# Solution key: the leading quantum correction to the Vineyard jump rate

**Conventions.** All $\omega$ are angular frequencies, $\beta=1/k_BT$, and $u=\hbar\omega/k_BT$ is the reduced frequency of a mode. The crystal with its interstitial atom has $N$ degrees of freedom and no mode of zero frequency. At the minimum the frequencies are $\omega_i$, $i=1,\dots,N$. At the saddle there are $N-1$ real frequencies $\omega_j$ and one unstable mode, whose frequency is $\mathrm i\omega_b$ with $\omega_b>0$. The barrier $\Delta V$ is the potential energy at the saddle minus that at the minimum, without zero-point energy. The rate $\Gamma$ counts jumps from one given minimum through one given saddle.

## Problem 1: the classical rate

Take the potential as quadratic about the minimum and about the saddle. Assume thermal equilibrium in the well, and assume that each crossing of the dividing plane in the outward direction is a completed jump. Derive the classical rate, and write it with partition functions.

**Solution.** Use mass-weighted coordinates, in which the kinetic energy is $\tfrac12\sum p^2$. Let $q_i$ be the normal coordinates of the well and $s_j,s_b$ those of the saddle. With the zero of energy at the minimum,

$$V_{\rm well}=\tfrac12\sum_{i=1}^{N}\omega_i^2q_i^2,\qquad
V_{\rm saddle}=\Delta V+\tfrac12\sum_{j=1}^{N-1}\omega_j^2s_j^2-\tfrac12\omega_b^2s_b^2 .$$

The two sets differ by a shift and an orthogonal transformation, so volume elements in phase space are equal. The dividing plane is $s_b=0$. The rate is the outward flux through it, divided by the population of the well:

$$\Gamma_{\rm cl}=\frac{\int dp\,ds\;\delta(s_b)\,p_b\,\theta(p_b)\,e^{-\beta H}}{\int_{\rm well}dp\,dq\;e^{-\beta H}} .$$

In the numerator the momentum $p_b$ gives

$$\int_0^\infty p_b\,e^{-\beta p_b^2/2}\,dp_b=k_BT .$$

Each of the other $N-1$ momenta gives $\sqrt{2\pi k_BT}$, and each stable coordinate gives $\sqrt{2\pi k_BT}/\omega_j$. In the denominator the $N$ momenta and $N$ coordinates give the corresponding Gaussian factors. Hence

$$\Gamma_{\rm cl}=\frac{k_BT\,(2\pi k_BT)^{N-1}\prod_j\omega_j^{-1}}{(2\pi k_BT)^{N}\prod_i\omega_i^{-1}}\,e^{-\beta\Delta V}
=\frac{1}{2\pi}\,\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega_j}\,e^{-\beta\Delta V}.$$

This is the Vineyard rate. The frequency $\omega_b$ has dropped out, because the plane $s_b=0$ samples the potential at the top of the unstable mode.

The classical partition function of one oscillator is

$$Q_{\rm cl}(\omega)=\frac1{2\pi\hbar}\int dp\,dq\,e^{-\beta(p^2+\omega^2q^2)/2}=\frac{k_BT}{\hbar\omega}=\frac1u .$$

The same rate therefore reads

$$\Gamma_{\rm cl}=\frac{k_BT}{2\pi\hbar}\,\frac{\prod_jQ_{\rm cl}(\omega_j)}{\prod_iQ_{\rm cl}(\omega_i)}\,e^{-\beta\Delta V}.$$

The numerator has one factor $k_BT/\hbar$ fewer than the denominator, and this cancels the $k_BT/\hbar$ in front.

## Problem 2: the quantum correction of a stable mode

Find the ratio of the quantum to the classical partition function of an oscillator, and expand its logarithm through $u^4$.

**Solution.** The levels are $\hbar\omega(n+\tfrac12)$, measured from the bottom of the parabola. The geometric series gives

$$Q(\omega)=\sum_{n=0}^\infty e^{-u(n+1/2)}=\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)} .$$

Division by $Q_{\rm cl}=1/u$ yields

$$\frac{Q}{Q_{\rm cl}}=\frac{u/2}{\sinh(u/2)} .$$

From $\sinh x/x=1+x^2/6+x^4/120+\dots$ follows

$$\ln\frac{\sinh x}{x}=\frac{x^2}{6}+\left(\frac1{120}-\frac1{72}\right)x^4+\dots=\frac{x^2}{6}-\frac{x^4}{180}+\dots$$

With $x=u/2$,

$$\ln\frac{Q}{Q_{\rm cl}}=-\frac{u^2}{24}+\frac{1}{180}\left(\frac u2\right)^4+O(u^6).$$

To leading order each stable mode thus lowers its partition function by the fraction $u^2/24$. In the well this raises the escape rate, since the well stands in the denominator. At the saddle it lowers the rate.

## Problem 3: the quantum correction of the unstable mode

Treat the unstable mode as an inverted parabola at all energies. Its transmission probability, by Kemble's formula, is

$$P(\varepsilon)=\frac{1}{1+e^{-2\pi\varepsilon/\hbar\omega_b}},$$

where $\varepsilon$ is the energy along this mode measured from the barrier top. Find the factor $\kappa$ by which the thermal flux exceeds the classical flux.

**Solution.** Classically $P$ is a step: 0 below the top and 1 above it. The classical flux is then proportional to $\int_0^\infty e^{-\beta\varepsilon}d\varepsilon=k_BT$. The ratio of fluxes is

$$\kappa=\beta\int_{-\infty}^{\infty}P(\varepsilon)\,e^{-\beta\varepsilon}\,d\varepsilon .$$

Set $y=2\pi\varepsilon/\hbar\omega_b$ and $a=u_b/2\pi$, so that $\beta\varepsilon=ay$. Then

$$\kappa=a\int_{-\infty}^{\infty}\frac{e^{-ay}}{1+e^{-y}}\,dy .$$

For $y\to+\infty$ the integrand falls as $e^{-ay}$. For $y\to-\infty$ it behaves as $e^{(1-a)y}$. The integral converges for $0<a<1$, that is, for $u_b<2\pi$. The substitution $t=e^y$ turns it into a beta function:

$$\kappa=a\int_0^\infty\frac{t^{-a}}{1+t}\,dt=a\,\Gamma_{\!E}(a)\,\Gamma_{\!E}(1-a)=\frac{\pi a}{\sin\pi a}=\frac{u_b/2}{\sin(u_b/2)},$$

where $\Gamma_{\!E}$ is Euler's gamma function. The logarithm follows from the series of Problem 2 with $x\to\mathrm ix$:

$$\ln\kappa=\frac{u_b^2}{24}+\frac{1}{180}\left(\frac{u_b}2\right)^4+O(u_b^6).$$

The leading term is positive. It contains both transmission below the top, which adds flux, and reflection above the top, which removes flux. The Boltzmann factor gives the lower energies the greater weight, so the sum is a gain.

## Problem 4: the rate ratio and its leading term

Assume that the transverse quantum state does not change during the crossing and that the incoming states are thermally occupied. Combine the preceding results into $\Gamma_{\rm q}/\Gamma_{\rm cl}$.

**Solution.** In one transverse state $n$, of energy $\varepsilon_n$ above $\Delta V$, the incoming flux per energy interval is $dE/2\pi\hbar$ times the occupation. This follows from the density of states $dp/2\pi\hbar$ per unit length and from $v\,dp=dE$. With $Q_0=\prod_iQ(\omega_i)$,

$$\Gamma_{\rm q}=\frac{1}{2\pi\hbar\,Q_0}\sum_n\int dE\;P(E-\Delta V-\varepsilon_n)\,e^{-\beta E}.$$

Shift the energy by $\Delta V+\varepsilon_n$ in each term. The integral becomes $k_BT\,\kappa\,e^{-\beta(\Delta V+\varepsilon_n)}$, and the sum over $n$ becomes $\prod_jQ(\omega_j)$. Therefore

$$\Gamma_{\rm q}=\kappa\,\frac{k_BT}{2\pi\hbar}\,\frac{\prod_jQ(\omega_j)}{\prod_iQ(\omega_i)}\,e^{-\beta\Delta V}.$$

Division by the classical rate of Problem 1 gives

$$\frac{\Gamma_{\rm q}}{\Gamma_{\rm cl}}=
\prod_{i=1}^{N}\frac{\sinh(u_i/2)}{u_i/2}\;
\prod_{j=1}^{N-1}\frac{u_j/2}{\sinh(u_j/2)}\;
\frac{u_b/2}{\sin(u_b/2)} .$$

The barrier height has cancelled. Zero-point energies are contained in the hyperbolic sines, so $\Delta V$ must not be corrected for them a second time.

Define

$$S_2=\sum_iu_i^2-\sum_ju_j^2+u_b^2,\qquad S_4=\sum_iu_i^4-\sum_ju_j^4-u_b^4 .$$

Adding the logarithms gives $\ln(\Gamma_{\rm q}/\Gamma_{\rm cl})=S_2/24-S_4/(2^4\cdot180)+\dots$, and exponentiation gives

$$\frac{\Gamma_{\rm q}}{\Gamma_{\rm cl}}=1+\frac{S_2}{24}+\frac12\left(\frac{S_2}{24}\right)^2-\frac{S_4}{2^4\cdot180}+O(\beta^6).$$

To order $\beta^2$ the result is

$$\boxed{\;\frac{\Gamma_{\rm q}}{\Gamma_{\rm cl}}=1+\frac{1}{24}\left(\frac{\hbar}{k_BT}\right)^2\left[\sum_{i=1}^{N}\omega_i^2-\sum_{j=1}^{N-1}\omega_j^2+\omega_b^2\right]\;}$$

## Problem 5: the correction without normal modes

Express the bracket through the second derivatives of the potential, and decide whether harmonic coupling between different atoms enters.

**Solution.** Let $K$ be the mass-weighted matrix of second derivatives,

$$K_{\mu\nu}=\frac{1}{\sqrt{m_\mu m_\nu}}\,\frac{\partial^2V}{\partial x_\mu\partial x_\nu}.$$

Its eigenvalues at the minimum are the $\omega_i^2$. At the saddle they are the $\omega_j^2$ and $-\omega_b^2$. The trace is the sum of the eigenvalues, so the bracket equals

$$\mathrm{Tr}\,K_{\rm min}-\mathrm{Tr}\,K_{\rm saddle}=\sum_A\frac1{m_A}\left[\nabla_A^2V\big|_{\rm min}-\nabla_A^2V\big|_{\rm saddle}\right],$$

where $A$ runs over the atoms. The plus sign of $\omega_b^2$ is now plain: it is the subtraction of a negative eigenvalue.

The trace contains diagonal elements alone. For given diagonal elements, the couplings between atoms do not enter the leading correction, although they do change the individual frequencies. A host atom contributes if its own Laplacian differs between the two configurations. In a model with a rigid host, the sum reduces to the term of the moving atom.

## Problem 6: temperature slope and isotope ratio

Write the leading correction as $\delta=S_2/24$. Find (a) its effect on the slope $E_{\rm app}=-d\ln\Gamma/d\beta$, and (b) the ratio of the jump rates of two isotopes of one atom moving in three dimensions in a rigid host.

**Solution.** (a) The classical prefactor does not depend on temperature, so the classical slope is $\Delta V$. The correction has the form $\delta=C\beta^2$ with $C$ independent of $\beta$, and to this order $\ln(1+\delta)=\delta$. Hence

$$E_{\rm app}=\Delta V-2C\beta=\Delta V-2k_BT\,\delta .$$

A positive $\delta$ makes the slope smaller than the potential barrier.

(b) Let the masses be $m$ and $m'$. The potential is the same for both, so each frequency scales as $m^{-1/2}$. The Vineyard prefactor has three frequencies above and two below, which leaves $\Gamma_{\rm cl}\propto m^{-1/2}$. The correction contains squared frequencies, which gives $\delta\propto1/m$. With $\delta$ belonging to mass $m$,

$$\frac{\Gamma'}{\Gamma}=\sqrt{\frac{m}{m'}}\;\frac{1+\delta\,m/m'}{1+\delta}
=\sqrt{\frac{m}{m'}}\left[1+\delta\left(\frac{m}{m'}-1\right)\right]+O(\delta^2).$$

For $\delta>0$ the quantum correction enlarges the advantage of the lighter isotope.

## Problem 7: lithium in silicon at 400 K

Model an interstitial $^7$Li atom in silicon as one particle in a rigid host. The assumed wavenumbers are $\tilde\nu_0=$ 300 cm$^{-1}$ for each of three equal well modes, $\tilde\nu_s=$ 350 cm$^{-1}$ for each of two equal stable saddle modes, and $\tilde\nu_b=$ 250 cm$^{-1}$ for the magnitude of the unstable mode. The assumed barrier is $\Delta V=$ 0.6 eV. Each site has an assumed number of four equivalent exits with an assumed jump length $\ell=$ 0.24 nm, and the four jump vectors sum to zero. Find the quantum correction, the diffusion coefficient, the diffusion length for a drive-in of 3600 s, and the isotope ratio for $^6$Li.

**Solution.** *Reduced frequencies.* With $\omega=2\pi c\tilde\nu$ and $u=\hbar\omega/k_BT$:

| Modes | $u$ per mode | Contribution to $\delta$ |
|---|---|---|
| three well modes | 1.08 | 0.146 |
| two stable saddle modes | 1.26 | −0.132 |
| unstable mode | 0.899 | 0.0337 |

The condition $u_b<2\pi$ of Problem 3 means $T>\hbar\omega_b/2\pi k_B=$ 57.2 K, which the given temperature satisfies.

*Leading correction.* The contributions add up to

$$\delta=\frac{3u_0^2-2u_s^2+u_b^2}{24},$$

which is 0.0472. The leading rate ratio is therefore 1.047. The stable modes of well and saddle oppose each other, and their sum is smaller than the contribution of the unstable mode.

*Check against the full product.* The closed expression of Problem 4 gives

$$\left[\frac{\sinh(u_0/2)}{u_0/2}\right]^3\left[\frac{u_s/2}{\sinh(u_s/2)}\right]^2\frac{u_b/2}{\sin(u_b/2)},$$

with the value 1.0489. The expansion through $\beta^4$ gives 1.0488. The leading formula differs from the closed expression by 0.16 % of the latter.

The rate ratio $\Gamma_{\rm q}/\Gamma_{\rm cl}$ is plotted against temperature for the closed expression, the expansion through $\beta^4$ and the leading formula, with the wavenumbers fixed at $\tilde\nu_0=$ 300 cm$^{-1}$, $\tilde\nu_s=$ 350 cm$^{-1}$ and $\tilde\nu_b=$ 250 cm$^{-1}$. The three curves nearly coincide at the temperature of this problem. On cooling, the leading formula falls increasingly below the closed expression, while the expansion through $\beta^4$ follows it further down in temperature.

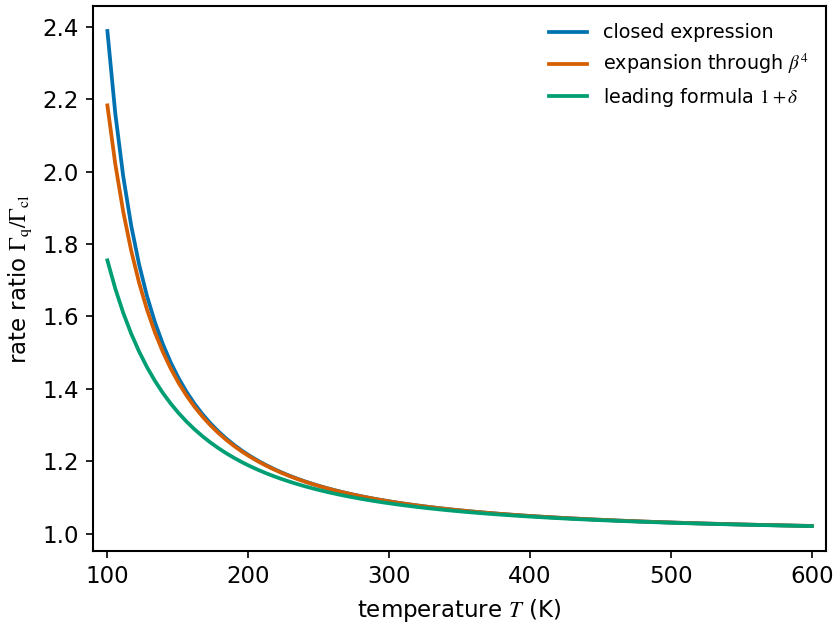

*Jump rate.* The classical rate through one exit is

$$\Gamma_{\rm cl}=\frac{\omega_0^3}{2\pi\omega_s^2}\,e^{-\Delta V/k_BT},$$

or 1.82 × 10⁵ s$^{-1}$. Multiplication by $1+\delta$ gives 1.91 × 10⁵ s$^{-1}$.

*Diffusion coefficient.* Take successive jumps as independent choices among the exits. Since the jump vectors from each site sum to zero, the cross terms in the mean square displacement vanish. It then grows as $4\Gamma\ell^2t$, and in three dimensions it equals $6Dt$. Thus

$$D=\frac{4\,\Gamma\,\ell^2}{6}=\frac23\,\Gamma\,\ell^2 .$$

The classical value is 6.99 × 10⁻¹¹ cm$^2$/s, and the quantum-corrected value is 7.32 × 10⁻¹¹ cm$^2$/s. The factor $1+\delta$ passes unchanged from the rate to $D$, since the jump geometry is the same in both.

*Drive-in.* The diffusion length $2\sqrt{Dt}$ with the corrected $D$ is 10.3 µm. It exceeds the classical length by the factor $\sqrt{1+\delta}$, which is 1.023.

*Temperature slope.* By Problem 6 the slope lies below the potential barrier by $2k_BT\delta$, which is 3.25 meV.

*Isotope ratio.* The given masses are 7.016 amu for $^7$Li and 6.015 amu for $^6$Li. The classical ratio $\Gamma(^6{\rm Li})/\Gamma(^7{\rm Li})$ is $\sqrt{m_7/m_6}=$ 1.080. The leading quantum correction changes it to 1.088.

**Answer.** In this model of lithium in silicon at 400 K, the leading quantum correction raises the jump rate and the diffusion coefficient by 4.72 %. All values in this problem follow from the assumed frequencies, barrier and jump geometry, and belong to the model.